# Do the diabatic states have a transition dipole? A guided check of Mulliken-Hush coupling

The generalised Mulliken-Hush (GMH) coupling is built from two adiabatic states, with energy gap $\Delta E=E_2-E_1>0$, dipole difference $\Delta\mu$ and transition dipole $\mu_{12}$ along the transfer axis $z$:

$$V_{\rm GMH}=\frac{|\mu_{12}|\,\Delta E}{\sqrt{\Delta\mu^2+4\mu_{12}^2}} .$$

The assumption examined here is that the dipole between the two diabatic states is zero. For one electron, $\mu=-ez$ plus a constant, so the factor $e$ cancels and matrix elements of $z$ suffice.

## Step 1. Find where the assumption enters

Take two real orthonormal diabatic states $a,b$ that span the same space as the adiabatic pair. Write

- $V=H_{ab}$ and $G=H_{bb}-H_{aa}$,
- $m=z_{ab}$ and $D=z_{bb}-z_{aa}>0$.

**Predict:** which combinations of these quantities keep their value when the two states are rotated into each other?

Two such combinations are needed here. The commutator of two real symmetric $2\times2$ matrices is antisymmetric, and a rotation leaves its off-diagonal element unchanged:

$$[H,z]_{ab}=VD-mG .$$

The squared separation of the eigenvalues of $z$, which is $D^2+4m^2$, is also unchanged. In the adiabatic basis the commutator element has magnitude $|z_{12}|\Delta E$. Therefore

$$V_{\rm GMH}=|U|,\qquad U=\frac{VD-mG}{\sqrt{D^2+4m^2}} .$$

Setting $m=0$ gives $V_{\rm GMH}=|V|$. This is where the assumption enters.

The same algebra covers two related methods:

- **Fragment charge difference:** replace $z$ by the matrix of the charge difference.
- **Boys:** maximise the squared distance between the two charge centres. If the $x$ and $y$ matrix elements vanish, this means maximising $D^2$. Since $D^2+4m^2$ is fixed, the maximum lies at $m=0$, and Boys agrees with GMH.

## Step 2. Drop the assumption

**Predict:** if $m$ is small, does the first correction depend on $V$ or on $G$?

The square root changes at order $m^2$, so to first order

$$U= V-\frac{mG}{D}\qquad\Longrightarrow\qquad V= U+\frac{mG}{D}.$$

The correction is the diabatic energy gap times the ratio of dipole elements. At $G=0$ the first-order term vanishes.

## Step 3. Choose a system

Let one electron be shared by two identical donors in a semiconductor, with an isotropic effective mass $m_*$ and relative permittivity $\varepsilon$. With the units

$$a=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{m_*e^2},\qquad E_*=\frac{\hbar^2}{m_*a^2},$$

this is the Hamiltonian of H$_2^+$ with fixed nuclei. The constant repulsion of the cores is omitted. The donors sit at $z=\mp d/2$, where $d=R/a$. A field $F$ along $+z$ adds $fz$ to the electron's energy, where $f=eFa/E_*$.

The premise of the model is a basis of two 1s orbitals, $L$ and $R$, each of the form $e^{-r}/\sqrt\pi$ about its own donor. Integration in prolate spheroidal coordinates gives

$$S=\langle L|R\rangle=e^{-d}\left(1+d+\tfrac{d^2}{3}\right),\quad K=\langle L|r_L^{-1}|R\rangle=e^{-d}(1+d),$$

$$J=\langle L|r_R^{-1}|L\rangle=\frac{1-(1+d)e^{-2d}}{d}.$$

With $H_0$ the field-free Hamiltonian, the combination needed is

$$W=\langle L|H_0|R\rangle-S\langle L|H_0|L\rangle=SJ-K .$$

Reflection exchanges $L$ and $R$ and reverses $z$, so $\langle L|z|R\rangle=0$. The orbitals still overlap, however, and must be made orthogonal.

**Predict:** does the choice of orthogonalisation affect $m$?

*Symmetric (Löwdin) choice.* Both orbitals are changed equally, and reflection still exchanges them. Hence $m=0$, with or without the field. The assumption holds, and the coupling is

$$U=\frac{W}{1-S^2}.$$

It does not depend on the field. If fragment charges are taken as Löwdin populations, the charge-difference matrix is proportional to that of $z$, and it gives the same coupling.

*Anchored choice.* Keep $L$ as the unmodified orbital of the left donor, and take

$$\chi=\frac{R-SL}{\sqrt{1-S^2}} .$$

Now $z_{LL}=-d/2$ and $z_{\chi\chi}=d/2$, but

$$m=z_{L\chi}=\frac{Sd}{2\sqrt{1-S^2}} .$$

The assumption fails for this pair.

## Step 4. Evaluate the correction

Here $D=d$. The gap is

$$G=fd-\frac{2SW}{1-S^2}.$$

**Predict:** what does $mG/D$ become to first order in $S$, when $W$ is counted as a quantity of the same order as $S$?

It becomes $fSd/2$, the field's own matrix element between the two states. The full coupling of the anchored pair confirms this:

$$V=H_{L\chi}=\frac{W+fSd/2}{\sqrt{1-S^2}} .$$

For $W<0$, division by $U$ gives

$$\frac{V}{U}=(1-\epsilon)\sqrt{1-S^2},\qquad \epsilon=\frac{fSd}{2|W|}.$$

At large separation $S\to d^2e^{-d}/3$ and $W\to-2d\,e^{-d}/3$, so

$$\epsilon\to\frac{fd^2}{4}.$$

Both $S$ and $W$ decay exponentially, but their ratio does not. At fixed field, the relative correction therefore grows with the square of the separation within this model.

## Step 5. Put in numbers

Assume $m_*=0.2\,m_e$, $\varepsilon=10$, a separation of 20 nm and a field of 20000 V/m. The model then gives:

| Quantity | Value |
|---|---|
| Length unit $a$ | 2.65 nm |
| Energy unit $E_*$ | 54.4 meV |
| Scaled separation $d$ | 7.56 |
| Scaled field $f$ | 9.72 × 10⁻⁴ |
| Overlap $S$ | 0.0144 |
| Field gap $eFR$ | 0.400 meV |
| GMH coupling | 0.139 meV |
| First correction $fSdE_*/2$ | 0.00288 meV |
| Relative correction $\epsilon$ | 2.07 percent |

The field is weak in the sense that $eFR$ is below one tenth of $E_*$. The limiting formula $fd^2/4$ gives 1.39 percent, which is smaller than $\epsilon$ at this separation.

The plot below shows $\epsilon$ and its limit $fd^2/4$ against the separation $R$ on logarithmic axes, with the field held at 20000 V/m, $m_*=0.2\,m_e$ and $\varepsilon=10$. Over the plotted range $\epsilon$ lies above the limiting formula, and the ratio of the two approaches one as the donors move apart.

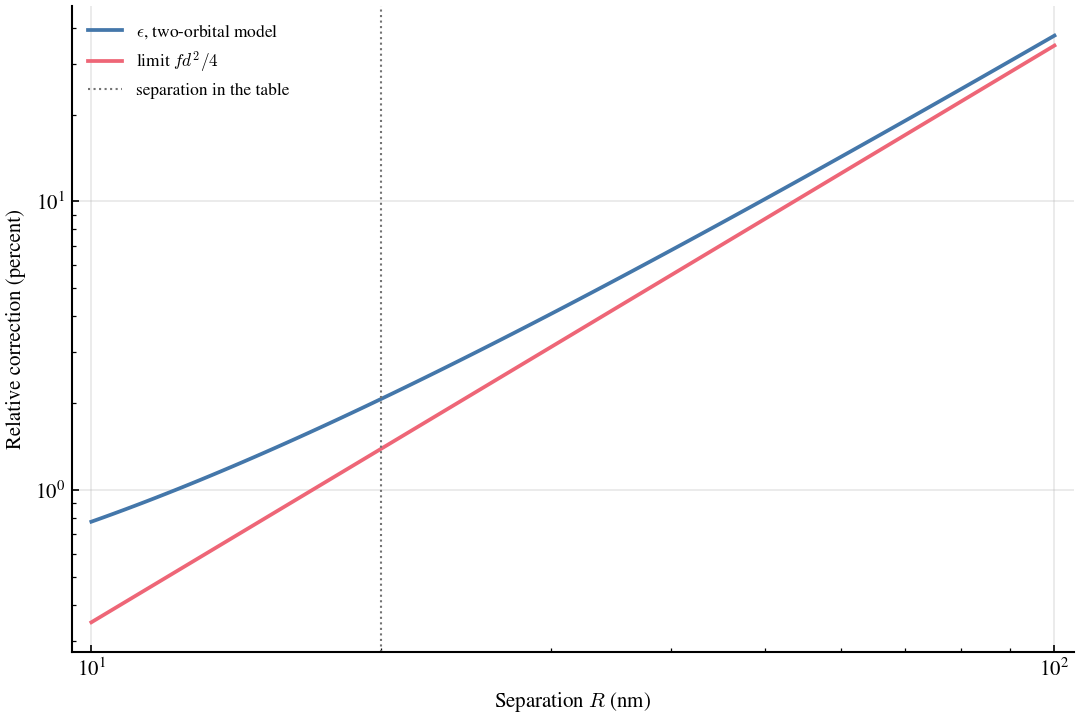

The same $d$ and $f$ describe H$_2^+$ at a separation of 0.400 nm in a field of 5.00 × 10⁸ V/m. Its relative correction in the two-orbital model is the same.

**Predict:** what happens if the field is reversed?

The sign of $f$ changes, and so does that of the first correction. With $F>0$ the left donor is lowered and the anchored coupling is smaller in magnitude than the GMH value. With $F<0$ of equal strength it is larger. The GMH value stays the same, because it is the coupling of the pair whose transition dipole vanishes.